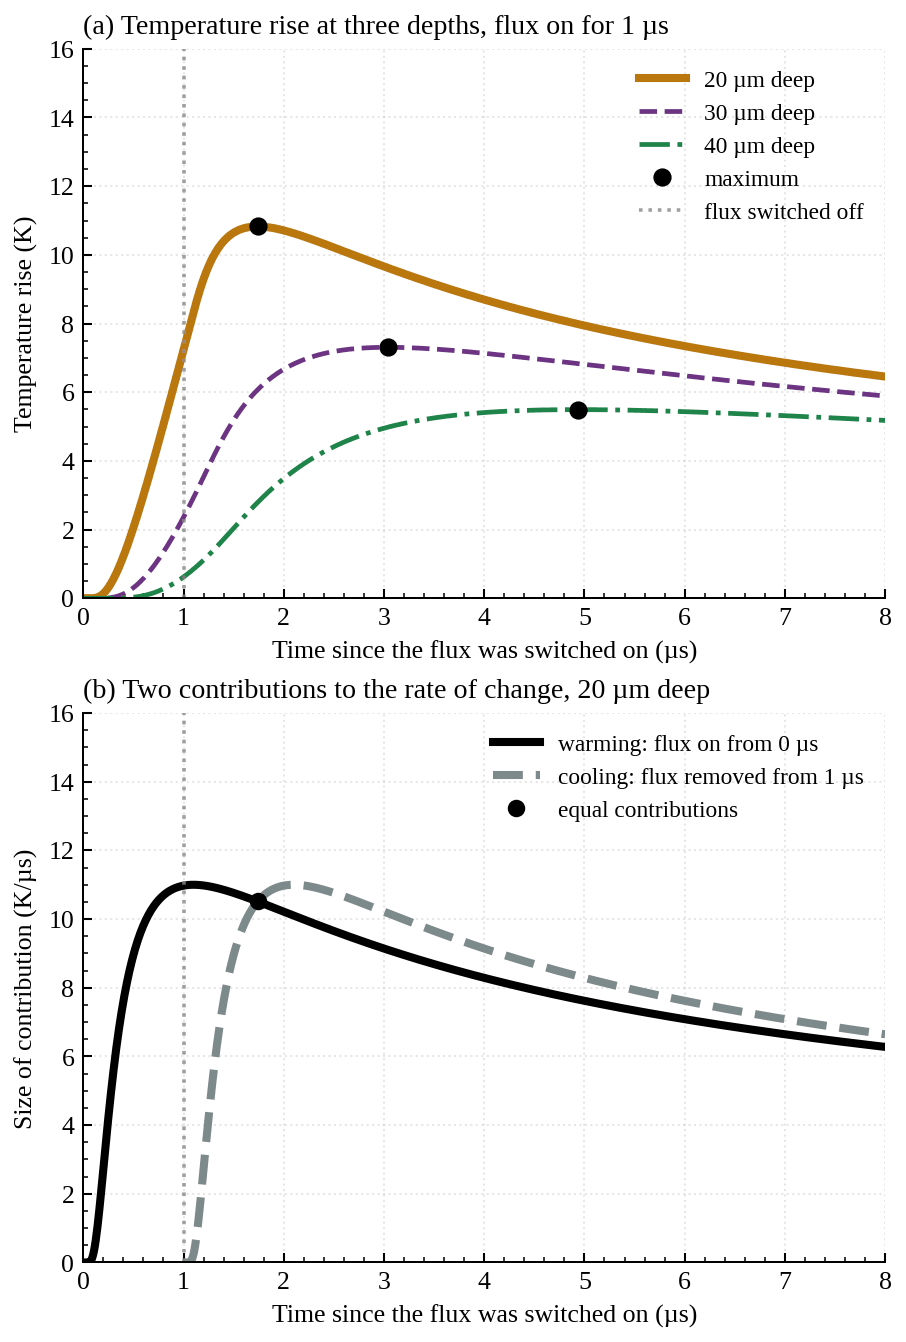

**Examiner:** This is silicon carbide, calculated from the heat equation for a very thick crystal with constant properties. A uniform flux of 1 GW/m² enters the surface for 1 µs. What does the orange curve in panel (a) do when the flux stops?

**Student:** It keeps climbing. At 20 µm down, more heat still arrives from the hotter layers above than leaves for the cooler ones below. The two flows become equal at the maximum, about 0.7 µs after switch-off.

**Examiner:** Panel (b) splits the rate of change at that depth in two. How can there be a cooling contribution when nothing cools the surface?

**Student:** It's bookkeeping. The equation is linear, so a pulse equals a flux that never stops plus an equal negative flux starting at 1 µs. The grey curve is therefore the black one shifted right by 1 µs. The temperature peaks where they cross.

**Examiner:** Now make the pulse extremely short. How long after switch-off does this depth reach its maximum?

**Student:** Still 0.7 µs. That's the time heat needs to travel 20 µm.

**Examiner:** Test that on the black curve alone. What does the crossing say about it?

**Student:** Grey at the crossing is black 1 µs earlier. So the black curve has the same height at two times 1 µs apart. I can draw a horizontal chord between them, as long as the pulse. Its right end marks the maximum, and its left end gives the delay after switch-off.

**Examiner:** And if you shorten the chord?

**Student:** It has to move up, towards the summit of the black curve. Its left end moves right… so the delay grows. In the limit it is the time of the summit itself, which lies just to the right of the dotted line. That's more than 1 µs, so my 0.7 µs wasn't a travel time.

**Examiner:** Try a 7 µs pulse.

**Student:** The chord must sit much lower, at about 6.5 K/µs. It runs from roughly 0.3 to 7.3 µs, so the maximum comes only about 0.3 µs after switch-off.

**Examiner:** Same crystal, same depth, less than half the delay. Why?

**Student:** After a long pulse, the warming that a continued flux would bring has become weak. The first part of the cooling contribution is enough to cancel it. After a very short pulse, the cooling follows the warming almost at once, and the two balance only when the warming rate stops growing.

**Examiner:** Suppose a colleague measures this delay with a buried sensor and wants the diffusivity from it. What else must you ask for?

**Student:** The sensor's depth and the pulse length. Diffusion has no fixed arrival time that I could read from the delay alone.